Dear colleague,

Two particles of your alumina slurry, at reduced zeta potential, sit in the outer well of their interaction while the liquid in the filter housing shears them. How does the rate at which they cross the barrier into contact respond if you change the throughput, the viscosity, the particle radius, the zeta potential or the salt content, one at a time? I derive the rate law first and then answer for each change, by reasoning and by calculation. The numbers are those of a model slurry with assumed parameters.

## The flow as a force

Take two equal spheres of radius $a$, with centre distance $r=2a+h$ and gap $h\ll a$, in a Newtonian liquid of viscosity $\eta$ at temperature $T$. I leave out inertia and hydrodynamic interaction, so each sphere has the Stokes friction $6\pi\eta a$ relative to the undisturbed liquid.

Near contact the undisturbed flow changes the centre distance at the rate $-\alpha Gr$, where $G$ is the shear rate and $\alpha>0$ means convergence. In simple shear with velocity along axis 1 and gradient along axis 2, a pair directed along the unit vector $\mathbf n$ has $\alpha=-n_1n_2$, which is at most $1/2$. I hold $\alpha$ fixed, on the premise that the gap relaxes much faster than the flow turns the pair.

The interaction energy $U(h)$ exerts opposite forces on the two spheres and therefore enters their relative drift twice:

$$\frac{dh}{dt}=-\alpha Gr-\frac{2U'(h)}{6\pi\eta a}=-\frac{U'(h)+\gamma\alpha Gr}{\gamma},\qquad \gamma=3\pi\eta a .$$

The relative diffusion coefficient is $D=k_BT/\gamma$. Because $h\ll a$, I replace $r$ by $2a$ and treat the gap as a one-dimensional coordinate. The flow then acts as a constant force $f$ that presses the spheres together, and the gap moves in a tilted potential:

$$f=6\pi\alpha\eta a^2G,\qquad V(h)=U(h)+fh. \tag{1}$$

For $U$ I take the DLVO form in the Derjaguin approximation, with linearly superposed double layers and unretarded van der Waals attraction:

$$U=2\pi\varepsilon a\zeta^2e^{-h/\lambda}-\frac{Aa}{12h}=U_0\left(se^{-x}-\frac1x\right). \tag{2}$$

Here $\varepsilon=\varepsilon_r\varepsilon_0$ is the permittivity of the liquid, $\lambda$ the Debye length and $A$ the Hamaker constant, and the surface potential is identified with the zeta potential $\zeta$. The scaled quantities are

$$x=\frac h\lambda,\qquad U_0=\frac{Aa}{12\lambda},\qquad s=\frac{24\pi\varepsilon\zeta^2\lambda}{A}.$$

At rest the stationary points obey

$$x^2e^{-x}=\frac1s. \tag{3}$$

The left side rises to $4/e^2$ at $x=2$ and then falls. For $s>e^2/4$ there are thus two roots: the barrier top $x_b<2$ and the well bottom $x_w>2$. Lowering $s$ moves them towards each other. The curvature at either root is $U''=(U_0/\lambda^2)(x-2)/x^3$.

## The rate law

Let $h_b$ and $h_w$ be the top and the bottom of $V$. I count a pair as being in the well when $h_b<h<L$, and as aggregated once it reaches a contact gap $h_0<h_b$. The rate $k$ is the inward current over the barrier divided by the population of the well. It is a rate per pair in the well, in s⁻¹, and the number of such pairs is a separate factor.

For a probability density $p(h)$ the Smoluchowski equation gives the inward current

$$j=D\,e^{-V/k_BT}\,\frac{d}{dh}\left(p\,e^{V/k_BT}\right).$$

Take $j$ constant across the barrier and $p(h_0)=0$. Integration from $h_0$ to $h_w$ gives $p\,e^{V/k_BT}$ at the well bottom as $j/D$ times the integral of $e^{V/k_BT}$. For a barrier much higher than $k_BT$ I take the well to be in local equilibrium, so that $p\,e^{V/k_BT}$ has this same value throughout the well. The population follows by a second integration, and

$$k=\frac{D}{\displaystyle\int_{h_0}^{h_w}e^{V/k_BT}\,dh\;\int_{h_b}^{L}e^{-V/k_BT}\,dh}. \tag{4}$$

Expanding $V$ to second order about each stationary point makes both integrals Gaussian and yields Kramers' rate,

$$k=\nu\,e^{-E/k_BT},\qquad \nu=\frac{\sqrt{K_bK_w}}{2\pi\gamma}, \tag{5}$$

with the barrier $E=V(h_b)-V(h_w)$ and the curvatures $K_b=-V''(h_b)$ and $K_w=V''(h_w)$.

Now increase $f$. Since $V'$ vanishes at both points, their displacement does not contribute to the first derivative of $E$. The displacement itself follows from $U'(h)+f=0$ as $dh/df=-1/U''$. With $w(f)=h_w-h_b$,

$$\frac{dE}{df}=-w(f),\qquad \frac{dw}{df}=-\left(\frac1{K_w}+\frac1{K_b}\right). \tag{6}$$

I write $\Delta U$ for the barrier at rest and $w$, without an argument, for the crossing distance at rest. To second order in $f$, with the curvatures taken at rest,

$$E=\Delta U-fw\,(1-\delta),\qquad \delta=\frac{f}{2w}\left(\frac1{K_w}+\frac1{K_b}\right). \tag{7}$$

The relative change of $\nu$ with $f$ contains no factor $1/k_BT$, so it drops out at leading exponential order. For $\delta\ll1$, equations (1), (5) and (7) then give

$$\boxed{\,k(G)=k(0)\,e^{X},\qquad X=\frac{6\pi\alpha\eta a^2wG}{k_BT}\,} \tag{8}$$

The exponent $X$ is the work done by the flow between the well bottom and the barrier top, in units of $k_BT$. The premises are gaps much smaller than $a$, no hydrodynamic interaction, fixed $\alpha$, a well in local equilibrium, $E\gg k_BT$ and $\delta\ll1$. By (6), $w(f)$ shrinks as $f$ grows, so $fw$ is an upper bound on the lowering of the barrier as long as the well exists.

Below, the reasoning uses (8), with $k(0)$ from (5). The calculation evaluates the integrals (4) numerically, with the stationary points of the tilted potential.

## The reference state

The conditions are $T$ = 300 K, $G$ = 5000 s⁻¹ and $\alpha=1/2$. The assumed parameters of the model slurry are these:

| Parameter | Assumed value |
|---|---|
| radius $a$ | 150 nm |
| viscosity $\eta$ | 0.001 Pa s |
| relative permittivity $\varepsilon_r$ | 80 |
| Hamaker constant $A$ | 4 × 10⁻²⁰ J |
| Debye length $\lambda$ | 3 nm |
| reduced zeta potential $\zeta$ | 30 mV |
| contact gap $h_0$ | 0.3 nm |
| outer limit $L$ of the well | 30 nm |

They give $s$ = 3.60 and $U_0$ = 40.2 $k_BT$. At rest the barrier top lies at a gap of 2.33 nm and the well bottom at 12.3 nm, so $w$ = 10.0 nm. The well is 7.41 $k_BT$ deep, and the barrier measured from its bottom is $\Delta U$ = 22.3 $k_BT$.

The flow presses with $f$ = 1.06 × 10⁻¹² N, which makes $X$ = 2.56. The shear rate that adds one unit to the exponent is $G_*=G/X$ = 1950 s⁻¹.

The small parameters are $w/a$ = 0.067 and $\delta$ = 0.095. The gap relaxes in the time $\tau=\gamma/K_w$, and the flow turns the pair in a time of order $1/G$ or longer; their ratio is $G\tau$ = 0.013. Keeping $r=2a+h$ in the work integral would multiply $X$ by $1+(h_b+h_w)/4a$ = 1.02.

The integrals (4) give $k(0)$ = 9.83 × 10⁻⁵ s⁻¹ and $k(G)$ = 0.00148 s⁻¹. The logarithm of their ratio, which I call the flow gain, is 2.71. Of this, 2.36 comes from the lower barrier, 0.26 from the change of $\nu$, and 0.09 from the non-parabolic shape of the potential. The first part is smaller than $X$, as the bound requires, and the other two offset the deficit.

Each change starts from this state, and $\Delta\ln k$ is the logarithm of the new rate in flow divided by the reference rate in flow. I assume creeping flow through a fixed geometry, so that $G$ is proportional to the throughput and $\eta G$ to the pressure drop.

## 1. You double the throughput

**Reasoning.** The potential $U$ and the friction are unchanged, and $X$ doubles. The enhancement $e^X$ is squared, so the rate rises by a further factor $e^X$ = 12.9. Because the flow has already shortened the crossing distance, the second increment of force must lower the barrier less than the first did.

**Calculation.** The crossing distance is 8.57 nm at the reference flow and 7.64 nm at the doubled flow. The barrier falls by another 2.07 $k_BT$, against 2.36 $k_BT$ for the first increment. The rate rises by a factor of 9.38, which is below the estimate. Since (1) contains $\alpha$ and $G$ as a product, the same factor separates a pair with $\alpha=1/4$ from one with $\alpha=1/2$ at the doubled throughput.

## 2. You double the viscosity

I suppose that the thickener leaves $U$ unchanged. The sign of the response then depends on what you hold constant at the pump.

**Reasoning at fixed throughput.** The prefactor $\nu$ is proportional to $1/\eta$, whereas $X$ is proportional to $\eta$. Equation (8) gives

$$\frac{d\ln k}{d\ln\eta}=X-1 .$$

A slightly thicker liquid therefore slows the crossing for $G<G_*$ and speeds it for $G>G_*$. For a doubling, $\Delta\ln k=X-\ln2$, which changes sign at $G=G_*\ln2$, or 1350 s⁻¹. The reference flow is above this value, and the predicted rise is a factor of 6.46.

**Reasoning at fixed pressure drop.** Now $G$ halves while $\eta G$ stays the same. The force and the exponent are unchanged, and the doubled friction halves the rate.

**Calculation.** In (4) the viscosity enters the integrals through $f$ and the numerator through $D$. It follows that $k(2\eta,G)=\tfrac12k(\eta,2G)$. At fixed throughput the rate rises by a factor of 4.69. At fixed pressure drop the same identity gives $k(2\eta,G/2)=\tfrac12k(\eta,G)$, as reasoned. One and the same thickener thus raises the rate under flow control and lowers it under pressure control.

## 3. You use larger particles

**Reasoning.** Multiply the radius by $\rho$ = 1.2. The parameter $s$ does not contain $a$, so the roots of (3) and the distance $w$ stay fixed. The barrier $\Delta U$ grows as $a$ and the exponent $X$ as $a^2$. The curvatures and the friction both grow as $a$, which leaves $\nu$ at rest unchanged. Hence

$$\Delta\ln k=-(\rho-1)\frac{\Delta U}{k_BT}+(\rho^2-1)X. \tag{9}$$

The first term is −4.46 and the second is 1.13. The higher barrier wins: the larger particles are more sensitive to the flow, yet they cross more slowly, with a predicted factor of 0.036.

**Calculation.** The flow gain rises from 2.71 to 3.73, and the rate in flow is multiplied by 0.033. Both signs agree with the reasoning.

**The same change in a stronger flow.** The second term of (9) grows with $G$, which points to a reversal. A criterion that does not need small $\delta$ follows from scaling. The barrier $E$ is $U_0$ times a function of $s$ and $f\lambda/U_0$, and both $U_0$ and $f\lambda/U_0$ are proportional to $a$. With (6),

$$\frac{dE}{d\ln a}=E-f\,w(f). \tag{10}$$

A larger radius lowers the barrier once $f\,w(f)$ exceeds $E$. At $G$ = 40000 s⁻¹ the crossing distance has shrunk to 4.67 nm, less than half its value at rest, so I use (10) and (4) in place of (8). There $f\,w(f)$ = 9.56 $k_BT$ exceeds $E$ = 8.75 $k_BT$. The increase of radius lowers the barrier to 8.33 $k_BT$ and raises the rate by a factor of 1.5. The sign of the size effect therefore depends on the shear rate.

At what shear rate do the larger particles overtake the smaller ones? The plot shows Kramers' rate (5), with the barrier and curvatures of the tilted potential, against $G$ for radii of 150 nm and 180 nm, all other parameters keeping their reference values. The two curves cross somewhat below 40000 s⁻¹, where the straight line of (8), drawn for the reference radius and accurate in weak flow, already lies far too high.

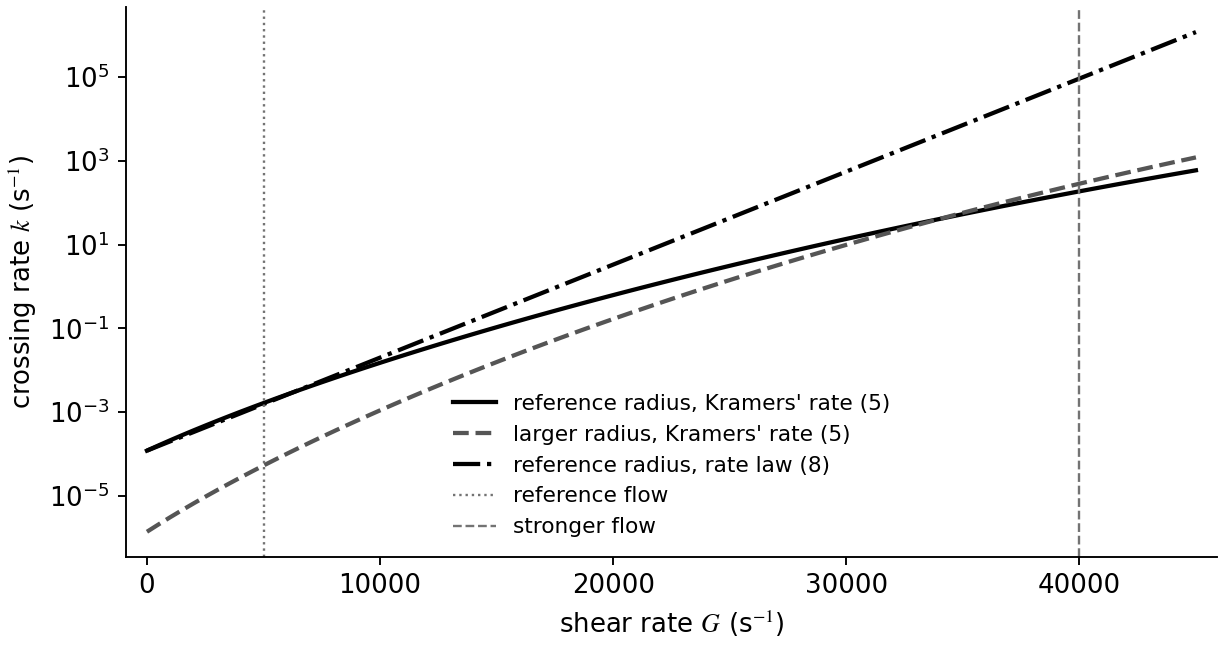

## 4. The zeta potential falls further

**Reasoning.** Lower $\zeta$ from 30 mV to 28 mV. The repulsive term of (2) is proportional to $\zeta^2$, and by (3) it equals $U_0/x^2$ at a stationary point. The displacement of the stationary points again drops out of the first derivative, so

$$\frac{d\,\Delta U}{d\ln\zeta}=2U_0\left(\frac1{x_b^2}-\frac1{x_w^2}\right)>0. \tag{11}$$

This slope is 129 $k_BT$, and linear extrapolation lowers the barrier by 8.9 $k_BT$. At the same time $s$ falls, the roots of (3) approach each other, and $w$ and $X$ decrease. The exponent cannot lose more than its whole value, 2.56, which is less than the estimated loss of barrier. You should therefore find a faster crossing that is less sensitive to the flow.

**Calculation.** Solving (3) anew gives $\Delta U$ = 14.5 $k_BT$ and $w$ = 8.87 nm, so that $X$ = 2.27. With the new prefactor, (8) predicts that the rate in flow rises by a factor of 1600. The integrals give 1600, and the flow gain falls from 2.71 to 2.40.

## 5. You add salt

**Reasoning.** Multiply the ionic strength by 1.25 at fixed $\zeta$. The Debye length varies as the inverse square root of the ionic strength and becomes 2.68 nm. At fixed $h$, the derivative of the repulsive term with respect to $\ln\lambda$ is $x$ times that term, which is $U_0/x$ at a stationary point. Thus

$$\frac{d\,\Delta U}{d\ln\lambda}=U_0\left(\frac1{x_b}-\frac1{x_w}\right)>0. \tag{12}$$

This slope is 42.0 $k_BT$, and the estimated loss of barrier is 4.7 $k_BT$, again more than $X\,k_BT$. The distance $w=\lambda(x_w-x_b)$ shrinks through both factors, because $s$ is proportional to $\lambda$. Salt should therefore raise the rate and reduce the flow gain.

**Calculation.** The new values are $\Delta U$ = 17.7 $k_BT$, $w$ = 8.14 nm and $X$ = 2.08. Equation (8) predicts that the rate in flow rises by a factor of 78, and the integrals give 78. The flow gain falls to 2.22.

## The responses side by side

| Change | $X$ | Flow gain from (4) | $\Delta\ln k$ from (8) | $\Delta\ln k$ from (4) |
|---|---|---|---|---|
| none | 2.56 | 2.71 | 0 | 0 |
| throughput doubled | 5.12 | 4.95 | 2.56 | 2.24 |
| viscosity doubled, fixed throughput | 5.12 | 4.95 | 1.87 | 1.55 |
| viscosity doubled, fixed pressure drop | 2.56 | 2.71 | -0.69 | -0.69 |
| radius times 1.2 | 3.68 | 3.73 | -3.34 | -3.41 |
| $\zeta$ lowered to 28 mV | 2.27 | 2.40 | 7.40 | 7.36 |
| ionic strength times 1.25 | 2.08 | 2.22 | 4.36 | 4.35 |

In every row the barrier in flow exceeds $10\,k_BT$. For each change the last two columns agree in sign and differ by less than $1/2$.

The flow gain and the rate can move in opposite directions: larger particles raise the first and lower the second, while a lower zeta potential or added salt does the reverse. A weaker dependence on throughput is therefore no evidence of a slower crossing.

In this model, throttling cannot undo either of the two chemical changes. With the flow stopped altogether, the pair at 28 mV still crosses 140 times as fast as the reference pair does in flow, and the pair with added salt 8.4 times as fast.